\section*{Critical volume and nucleation barrier of a coherent pyramid}

A pyramid that forms on a strained film changes the surface energy in proportion to $V^{2/3}$ and releases elastic energy in proportion to its volume $V$. When the surface term is a cost, the sum passes through a maximum. The position of this maximum is the critical volume, and its height is the nucleation barrier. Problems 1 to 6 derive the two terms, Problems 7 to 9 locate the maximum and find what controls it, and Problem 10 treats Si$_{0.2}$Ge$_{0.8}$ islands on relaxed Si$_{0.7}$Ge$_{0.3}$.

\subsection*{Premises and conventions}

The results on this page hold under the following premises.

\begin{enumerate}
\item The substrate is a relaxed half-space of Si$_{1-y}$Ge$_y$. Film and island have the same uniform composition Si$_{1-x}$Ge$_x$ and are coherent with the substrate, meaning that they contain no dislocations and share its in-plane lattice.
\item The lattice parameter is linear in the Ge fraction, $d(x)=d(0)(1+\eta x)$, with a constant $\eta>0$.
\item Substrate, film and island are linearly elastic and isotropic, with one Young's modulus $Y$ and one Poisson ratio $\nu$. Tensile stress is positive.
\item The island is isolated and draws its material from a laterally unbounded film, which continues beneath it as a wetting layer. Energies are measured from the flat film containing the same amount of material.
\item The elastic energy is taken to second order in the surface slope.
\item The flat surface has energy $\gamma_0$ per area and the island facets have $\gamma_f$. Both are independent of strain, composition and film thickness. Edges and corners carry no energy.
\end{enumerate}

The in-plane position is $\mathbf r=(r_1,r_2)$, the $z$ axis points out of the solid, and the surface lies at $z=h(\mathbf r)$, with $h=0$ for the flat film.

\subsection*{Problem 1. The flat film}

Find the misfit, the stress and the elastic energy density of the flat film.

\paragraph{Solution.}
We measure strains from the substrate lattice. The stress-free strain of the film is then the misfit
\begin{equation}\label{eq:misfit}
f=\frac{d(x)-d(y)}{d(y)}=\frac{\eta\,(x-y)}{1+\eta y}.
\end{equation}
Coherence imposes the elastic strains $\varepsilon_{11}=\varepsilon_{22}=-f$, and the free surface requires $\sigma_{zz}=0$. With $\sigma_{11}=\sigma_{22}=\sigma$, Hooke's law reads $-f=(1-\nu)\sigma/Y$. The stress and the energy density $w=\frac12\sigma_{ij}\varepsilon_{ij}$ (summed over repeated indices) are therefore
\begin{equation}\label{eq:flat}
\sigma=-\frac{Yf}{1-\nu},\qquad w=\frac{Yf^2}{1-\nu}.
\end{equation}
The film is compressed for $x>y$, and the substrate is unstressed.

\subsection*{Problem 2. Energy released by a ripple}

Reshape the surface into $h=A\cos kr_1$, with $k>0$ and $kA\ll1$. Find the change in elastic energy per area.

\paragraph{Solution.}
Let $\tau_{ij}$ be the stress added to that of the flat film. The surface normal is parallel to $(-\partial_1h,0,1)$. To first order in $A$, zero traction on the surface means
\begin{equation}\label{eq:bc}
\tau_{1z}=\sigma\,\partial_1h=-\sigma kA\sin kr_1,\qquad \tau_{zz}=0\qquad\text{at } z=0.
\end{equation}
Film and substrate have the same elastic constants, so $\tau_{ij}$ is the plane-strain field of a homogeneous half-space under this load. It follows from a biharmonic Airy function $\Phi$ through $\tau_{11}=\partial_z^2\Phi$, $\tau_{zz}=\partial_1^2\Phi$ and $\tau_{1z}=-\partial_1\partial_z\Phi$. The function
\begin{equation}
\Phi=-\sigma A\,z\,e^{kz}\cos kr_1
\end{equation}
is biharmonic, decays as $z\to-\infty$ and satisfies both conditions \eqref{eq:bc}. At the surface it gives $\tau_{11}=-2\sigma kA\cos kr_1$, and plane strain adds $\tau_{22}=\nu\tau_{11}$. To first order the energy density at the surface becomes
\begin{equation}\label{eq:ws}
w_s=w-f(\tau_{11}+\tau_{22})=w-2Mf^2kA\cos kr_1,
\qquad M=Y\,\frac{1+\nu}{1-\nu}.
\end{equation}
It is lowered at the crests and raised in the troughs.

Now build the ripple gradually. Moving a traction-free surface outward by $dh$ changes the elastic energy per area by $w_s\,dh$: the added layer carries the local energy density, and the readjustment of the displacements contributes nothing at first order because the energy is stationary at equilibrium. Raising the amplitude from $A'$ to $A'+dA'$ means $dh=\cos kr_1\,dA'$. With angle brackets for the average over a period,
\begin{equation}\label{eq:ripple}
\frac{E_{\rm el}}{\text{area}}
=\int_0^A\bigl\langle(w-2Mf^2kA'\cos kr_1)\cos kr_1\bigr\rangle\,dA'
=-\frac12Mf^2kA^2.
\end{equation}
The term in $w$ averages to zero because the ripple conserves the volume of the film.

\subsection*{Problem 3. Energy released by any shallow profile}

Extend Eq.~\eqref{eq:ripple} to a localized profile $h(\mathbf r)$. Show that the energy released at fixed shape is proportional to the volume.

\paragraph{Solution.}
The ripple has $\langle h^2\rangle=A^2/2$, so its energy per area is $-Mf^2k\langle h^2\rangle$. The flat film is isotropic in its plane, so this holds for every direction of the wave vector. It is also invariant under translation, so different Fourier components do not couple in an energy that is quadratic in $h$. With $\hat h(\mathbf k)=\int h\,e^{-i\mathbf k\cdot\mathbf r}\,d^2r$, Parseval's theorem gives
\begin{equation}\label{eq:fourier}
E_{\rm el}=-Mf^2\int\frac{d^2k}{(2\pi)^2}\,k\,|\hat h(\mathbf k)|^2 .
\end{equation}
The uniform thinning of the film that supplies the material has $k=0$ and adds nothing to this integral.

Write $k|\hat h|^2=|i\mathbf k\hat h|^2/k$. Here $i\mathbf k\hat h$ is the transform of $\nabla h$, and $1/k$ is the two-dimensional transform of $1/(2\pi r)$. The convolution theorem turns Eq.~\eqref{eq:fourier} into
\begin{equation}\label{eq:real}
E_{\rm el}=-\frac{Mf^2}{2\pi}\,I,\qquad
I=\iint\frac{\nabla h(\mathbf r)\cdot\nabla h(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^2r\,d^2r'.
\end{equation}
Enlarge all lengths of the island by a factor $\lambda$. The slopes stay the same, the two area elements supply $\lambda^4$ and the denominator supplies $\lambda^{-1}$. Hence $I$ grows as $\lambda^3$, as the volume does, and $E_{\rm el}=-bV$ with a coefficient $b$ that is independent of size. Equation~\eqref{eq:fourier} shows that $b>0$ whenever $f\ne0$.

\subsection*{Problem 4. The integral for a square pyramid}

A pyramid has a square base of side $L$ and facets of slope $s=\tan\theta$, where $\theta$ is the angle between a facet and the substrate. For plane regions $P$ and $Q$ define
\begin{equation}
J(P,Q)=\int_P d^2r\int_Q\frac{d^2r'}{|\mathbf r-\mathbf r'|}.
\end{equation}
Express $I$ through the value of $J$ for the base with itself and for one quarter of the base with itself.

\paragraph{Solution.}
Over its base the pyramid has the profile $h=s\,[L/2-\max(|r_1|,|r_2|)]$. Its height is $sL/2$ and its volume is
\begin{equation}\label{eq:volume}
V=\frac{sL^3}{6}.
\end{equation}
The diagonals cut the base into four right isosceles triangles, one under each facet. On each triangle $\nabla h$ is a constant vector of length $s$, normal to the base edge and pointing inward. Let $J_0$ be the value of $J$ for a triangle with itself, $J_1$ for two neighbours and $J_2$ for two opposite triangles. The scalar products of the gradients in these three cases are $s^2$, $0$ and $-s^2$, so
\begin{equation}
I=4s^2(J_0-J_2).
\end{equation}

Two relations remove $J_2$. First, counting all ordered pairs of triangles gives the value for the whole square, $J_{\rm sq}=4J_0+8J_1+4J_2$. Second, two neighbouring triangles together form a triangle of the same shape, larger by the linear factor $\sqrt2$. Since $J$ scales as the cube of length, $2J_0+2J_1=2\sqrt2\,J_0$, or $J_1=(\sqrt2-1)J_0$. Together these give $4J_2=J_{\rm sq}-(8\sqrt2-4)J_0$, and therefore
\begin{equation}\label{eq:reduce}
I=s^2\bigl(8\sqrt2\,J_0-J_{\rm sq}\bigr).
\end{equation}

\subsection*{Problem 5. The elastic coefficient}

Evaluate $J_{\rm sq}$ and $J_0$, and obtain $b$. Use the abbreviation
\begin{equation}
\Lambda=\int_0^{\pi/4}\frac{d\varphi}{\cos\varphi}=\ln(1+\sqrt2).
\end{equation}

\paragraph{Solution.}
Take the separation $\mathbf u=\mathbf r-\mathbf r'$ as an integration variable, with polar coordinates $u$ and $\varphi$. The remaining integral is the area $O(u,\varphi)$ in which the region overlaps its own copy shifted by $\mathbf u$. The factor $u$ of the polar area element cancels the denominator, which leaves $J(P,P)=\iint O\,du\,d\varphi$.

For the square, symmetry reduces the directions to eight equal sectors. In the sector $0\le\varphi\le\pi/4$ the overlap is $(L-u\cos\varphi)(L-u\sin\varphi)$, up to $u=L/\cos\varphi$. Integrating over $u$ gives
\begin{equation}\label{eq:Jsq}
J_{\rm sq}=8L^3\int_0^{\pi/4}\left(\frac{1}{2\cos\varphi}-\frac{\sin\varphi}{6\cos^2\varphi}\right)d\varphi
=\left[4\Lambda-\frac43(\sqrt2-1)\right]L^3.
\end{equation}

For the triangle, whose area is $L^2/4$, the overlap is bounded by lines parallel to the three sides and is thus a similar triangle. Its linear size falls linearly with $u$ and vanishes at $u=\ell(\varphi)$, the longest chord in the direction $\varphi$. Hence $O=(L^2/4)(1-u/\ell)^2$, and the integral over $u$ is $L^2\ell/12$.

The longest chord joins a vertex to the opposite side. Its length is $p/\cos\psi$, where $p$ is the altitude from that vertex and $\psi$ is the angle between chord and altitude. The right-angled vertex has $p=L/2$ and $|\psi|\le\pi/4$, and contributes $L\Lambda$ to $\int\ell\,d\varphi$. Each acute vertex has $p=L/\sqrt2$ and $0\le\psi\le\pi/4$, and contributes $L\Lambda/\sqrt2$. The three vertices cover half of all directions, and the reversed directions double the sum:
\begin{equation}\label{eq:J0}
J_0=\frac{L^2}{12}\cdot2(1+\sqrt2)L\Lambda=\frac{1+\sqrt2}{6}\,\Lambda L^3.
\end{equation}

Inserting Eqs.~\eqref{eq:Jsq} and \eqref{eq:J0} into Eq.~\eqref{eq:reduce} gives $I=\frac43(\sqrt2-1)(1+\Lambda)s^2L^3$. By Eq.~\eqref{eq:volume}, $\frac{s^2L^3}{6}=sV$, so Eq.~\eqref{eq:real} takes the form $E_{\rm el}=-bV$ with
\begin{equation}\label{eq:b}
b=C\,s\,Mf^2,\qquad C=\frac4\pi(\sqrt2-1)(1+\Lambda)=0.992.
\end{equation}
Comparison with Eq.~\eqref{eq:flat} shows that the pyramid releases the fraction $b/w=Cs(1+\nu)$ of the energy that its material stored in the flat film.

\subsection*{Problem 6. The surface coefficient}

Find the change in surface energy as a function of $V$, and the condition for it to be a cost.

\paragraph{Solution.}
The four facets have the total area $L^2/\cos\theta=L^2\sqrt{1+s^2}$ and replace the area $L^2$ of flat surface. The surface energy changes by
\begin{equation}\label{eq:Gamma}
E_{\rm surf}=\Gamma L^2,\qquad \Gamma=\gamma_f\sqrt{1+s^2}-\gamma_0 .
\end{equation}
Equation~\eqref{eq:volume} gives $L=\left(\frac6s\right)^{1/3}V^{1/3}$, so $E_{\rm surf}=aV^{2/3}$ with
\begin{equation}\label{eq:a}
a=\Gamma\left(\frac6s\right)^{2/3}.
\end{equation}
The coefficient $a$ is positive when $\gamma_f>\gamma_0\cos\theta$. A facet with a lower energy per area than the flat surface can thus still be a cost, because it has more area than the surface it covers.

\subsection*{Problem 7. Critical volume and barrier}

A pyramid grows at fixed slope, with the energy
\begin{equation}\label{eq:E}
E(V)=aV^{2/3}-bV,\qquad b>0.
\end{equation}
Find the maximum of $E$, the base width at the maximum, and the volume beyond which the island has a lower energy than the flat film.

\paragraph{Solution.}
The derivative is $E'=\frac23aV^{-1/3}-b$. For $a\le0$ it is negative at every volume, so the energy falls from the start and there is no barrier. For $a>0$ it has a single zero, at $V^{1/3}=2a/(3b)$, and this is a maximum because $E''=-\frac29aV^{-4/3}$ is negative. The critical volume is
\begin{equation}\label{eq:Vc}
V_c=\left(\frac{2a}{3b}\right)^3.
\end{equation}
At this volume the surface term is $4a^3/(9b^2)$ and the elastic term is $-8a^3/(27b^2)$. Their sum is the nucleation barrier,
\begin{equation}\label{eq:Ec}
E_c=\frac{4a^3}{27b^2}=\frac13aV_c^{2/3}=\frac12bV_c .
\end{equation}
The barrier is one third of the surface cost of the critical island; elastic relaxation pays the other two thirds. Equations~\eqref{eq:volume} and \eqref{eq:a} convert these results to the base width:
\begin{equation}\label{eq:Lc}
L_c=\frac{4\Gamma}{sb},\qquad E_c=\frac13\Gamma L_c^2 .
\end{equation}

In terms of $v=V/V_c$ the energy and its derivative are
\begin{equation}
\frac{E}{E_c}=3v^{2/3}-2v,\qquad E'=b\,\bigl(v^{-1/3}-1\bigr).
\end{equation}
An island with $v<1$ lowers its energy by returning material to the film, and one with $v>1$ lowers it by growing. The energy returns to zero at $v^{1/3}=3/2$, that is at
\begin{equation}\label{eq:V0}
V_0=\left(\frac ab\right)^3=\frac{27}{8}V_c .
\end{equation}
Between $V_c$ and $V_0$ growth is already downhill, although the island still has a higher energy than the flat film.

\subsection*{Problem 8. Dependence on composition and facet energy}

For $a>0$ and $x\ne y$, find how $V_c$ and $E_c$ depend on the two Ge fractions at fixed slope. Then find the sensitivity of $E_c$ to $\gamma_f$.

\paragraph{Solution.}
Substituting Eqs.~\eqref{eq:misfit}, \eqref{eq:b} and \eqref{eq:a} into Eqs.~\eqref{eq:Vc} and \eqref{eq:Ec} gives
\begin{equation}\label{eq:Vx}
V_c=\frac{32\,\Gamma^3}{3\,C^3s^5M^3}\left[\frac{1+\eta y}{\eta\,(x-y)}\right]^6,
\end{equation}
\begin{equation}\label{eq:Ex}
E_c=\frac{16\,\Gamma^3}{3\,C^2s^4M^2}\left[\frac{1+\eta y}{\eta\,(x-y)}\right]^4.
\end{equation}
By premises 3 and 6, $M$ and $a$ are independent of composition. On a given substrate $b$ therefore scales as $(x-y)^2$, and
\begin{equation}\label{eq:scaling}
L_c\propto(x-y)^{-2},\qquad V_c\propto(x-y)^{-6},\qquad E_c\propto(x-y)^{-4}.
\end{equation}
The controlling variable is the difference in Ge fraction between film and substrate. On pure silicon, $y=0$, the laws for volume and barrier reduce to $x^{-6}$ and $x^{-4}$. All the powers are even, so tensile and compressive misfits of equal magnitude give the same barrier under our premises.

The facet energy enters through $E_c\propto\Gamma^3$. Differentiating with the help of Eq.~\eqref{eq:Gamma} gives
\begin{equation}\label{eq:sens}
\frac{\partial\ln E_c}{\partial\ln\gamma_f}=\frac{3\gamma_f\sqrt{1+s^2}}{\Gamma},
\end{equation}
which grows without bound as $\gamma_f$ approaches $\gamma_0\cos\theta$ from above.

\subsection*{Problem 9. Supply from a supersaturated vapour}

Replace the source of material in premise 4 by a reservoir, maintained by the vapour, whose chemical potential per atom lies a fixed amount $\Delta\mu\ge0$ above that of the flat strained film. Each atom occupies the volume $\Omega$ in the solid. Find the new critical volume and barrier, and their dependence on $x-y$ at fixed $\Delta\mu$ and $\Omega$.

\paragraph{Solution.}
Transfer the $V/\Omega$ atoms of the island in two steps, first from the reservoir to the flat film and then from the film to the pyramid. The first step changes the free energy by $-gV$, with $g=\Delta\mu/\Omega$, and the second by $E(V)$. The work of formation is $aV^{2/3}-(b+g)V$, which is Eq.~\eqref{eq:E} with $b+g$ in place of $b$. Its maximum has the position and height
\begin{equation}\label{eq:supply}
V_c^*=\frac{V_c}{(1+g/b)^3},\qquad E_c^*=\frac{E_c}{(1+g/b)^2}.
\end{equation}
Since $b$ scales as $(x-y)^2$ while $g$ is fixed,
\begin{equation}
\frac{\partial\ln V_c^*}{\partial\ln|x-y|}=-\frac{6b}{b+g},\qquad
\frac{\partial\ln E_c^*}{\partial\ln|x-y|}=-\frac{4b}{b+g}.
\end{equation}
Supersaturation lowers the barrier and weakens its dependence on composition. The exponents of Eq.~\eqref{eq:scaling} are recovered at $\Delta\mu=0$.

\subsection*{Problem 10. Si$_{0.2}$Ge$_{0.8}$ islands on relaxed Si$_{0.7}$Ge$_{0.3}$}

Take $x=0.8$, $y=0.3$ and a temperature $T=900$~K. The remaining values are assumed parameters of a model alloy, and the results belong to that model: $\eta=0.04$, $Y=120$~GPa, $\nu=0.25$, $s=0.2$, $\gamma_0=1$~J/m$^2$, $\gamma_f=0.99$~J/m$^2$ and $\Omega=0.02$~nm$^3$. Set $\Delta\mu=0$ in parts (a) to (c).

(a) Find the size of the critical pyramid and the barrier. (b) Repeat for films with $x=0.7$ and $x=0.9$, and for the original film on pure silicon. (c) Find the effect of setting $\gamma_f=\gamma_0$. (d) Find the supersaturation that halves the barrier of part (a).

\paragraph{Solution.}
(a) Equation~\eqref{eq:misfit} gives a misfit $f=1.98\,\%$. By Eq.~\eqref{eq:flat} the flat film carries the stress $\sigma=-3.16$~GPa and the energy density $w=390$~meV/nm$^3$. With $M=200$~GPa, Eq.~\eqref{eq:b} gives $b=96.8$~meV/nm$^3$, so the pyramid releases $24.8\,\%$ of the energy stored in its material.

Equation~\eqref{eq:Gamma} gives $\Gamma=60.0$~meV/nm$^2$, and Eq.~\eqref{eq:a} gives $a=579$~meV/nm$^2$. This is positive, so there is a barrier. From Eqs.~\eqref{eq:Vc} and \eqref{eq:Ec}, with $k_B$ the Boltzmann constant,
\begin{equation}
V_c=63.5\ \mathrm{nm}^3,\qquad
E_c=3.07\ \mathrm{eV}=39.6\,k_BT .
\end{equation}
The critical pyramid has a base width $L_c=12.4$~nm and a height of $1.24$~nm, and it contains about $3200$ atoms. By Eq.~\eqref{eq:V0} its energy falls below that of the flat film once it has grown past $V_0=214$~nm$^3$.

(b) The coefficient $a$ stays the same while $b$ follows the square of the misfit:

\begin{center}
\begin{tabular}{cccccc}
\hline
$x$ & $y$ & $f$ (\%) & $V_c$ (nm$^3$) & $E_c$ (eV) & $E_c/k_BT$\\
\hline
$0.7$ & $0.3$ & $1.58$ & $242$ & $7.49$ & $96.6$\\
$0.8$ & $0.3$ & $1.98$ & $63.5$ & $3.07$ & $39.6$\\
$0.9$ & $0.3$ & $2.37$ & $21.3$ & $1.48$ & $19.1$\\
$0.8$ & $0$ & $3.20$ & $3.52$ & $0.447$ & $5.76$\\
\hline
\end{tabular}
\end{center}

Replacing silicon by the relaxed alloy divides the misfit of the Si$_{0.2}$Ge$_{0.8}$ film by $x(1+\eta y)/(x-y)=1.62$. By Eqs.~\eqref{eq:Vx} and \eqref{eq:Ex}, the critical volume rises by the sixth power of this ratio, $18.0$, and the barrier by its fourth power, $6.87$.

Films with $x=0.7$, $0.8$ and $0.9$ on the same substrate, $y=0.3$, are compared in the plot of the island energy $E(V)=aV^{2/3}-bV$, at fixed $s=0.2$ and $a=579$~meV/nm$^2$. A film richer in Ge releases more elastic energy per volume, so its maximum is lower and comes earlier: the barrier falls from $7.49$~eV at $242$~nm$^3$ for $x=0.7$ to $1.48$~eV at $21.3$~nm$^3$ for $x=0.9$. The vertical lines mark, for $x=0.8$, the maximum at $V_c$ and the volume $V_0$ beyond which the island has a lower energy than the flat film.

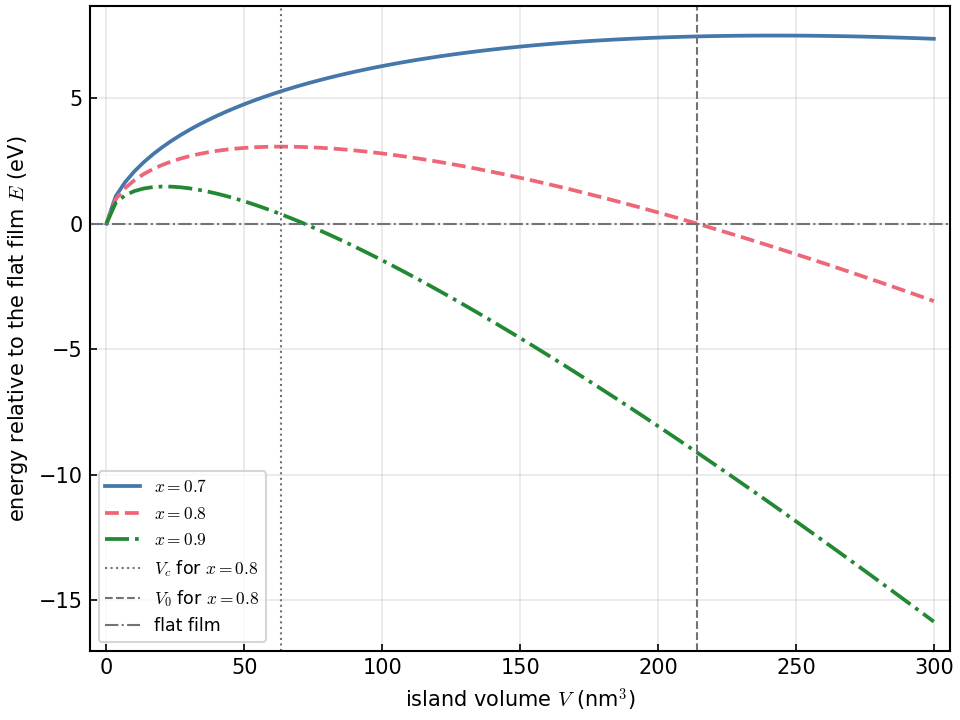

(c) At the assumed surface energies the logarithmic sensitivity in Eq.~\eqref{eq:sens} is $315$. Raising $\gamma_f$ to $\gamma_0$, a change of $1.0\,\%$, multiplies $\Gamma$ by $2.06$. Volume and barrier both scale as $\Gamma^3$, and they become $556$~nm$^3$ and $26.9$~eV. In the other direction, the barrier vanishes when $\gamma_f$ falls to $\gamma_0\cos\theta=0.981$~J/m$^2$.

(d) By Eq.~\eqref{eq:supply} the barrier is halved when $1+g/b=\sqrt2$, which requires
\begin{equation}
\Delta\mu=(\sqrt2-1)\,b\,\Omega=0.802\ \mathrm{meV}.
\end{equation}
At this supersaturation the critical volume is divided by $2\sqrt2$. The model Si$_{0.2}$Ge$_{0.8}$ pyramid on relaxed Si$_{0.7}$Ge$_{0.3}$ then becomes critical at $V_c^*=22.4$~nm$^3$, with a barrier $E_c^*=1.53$~eV.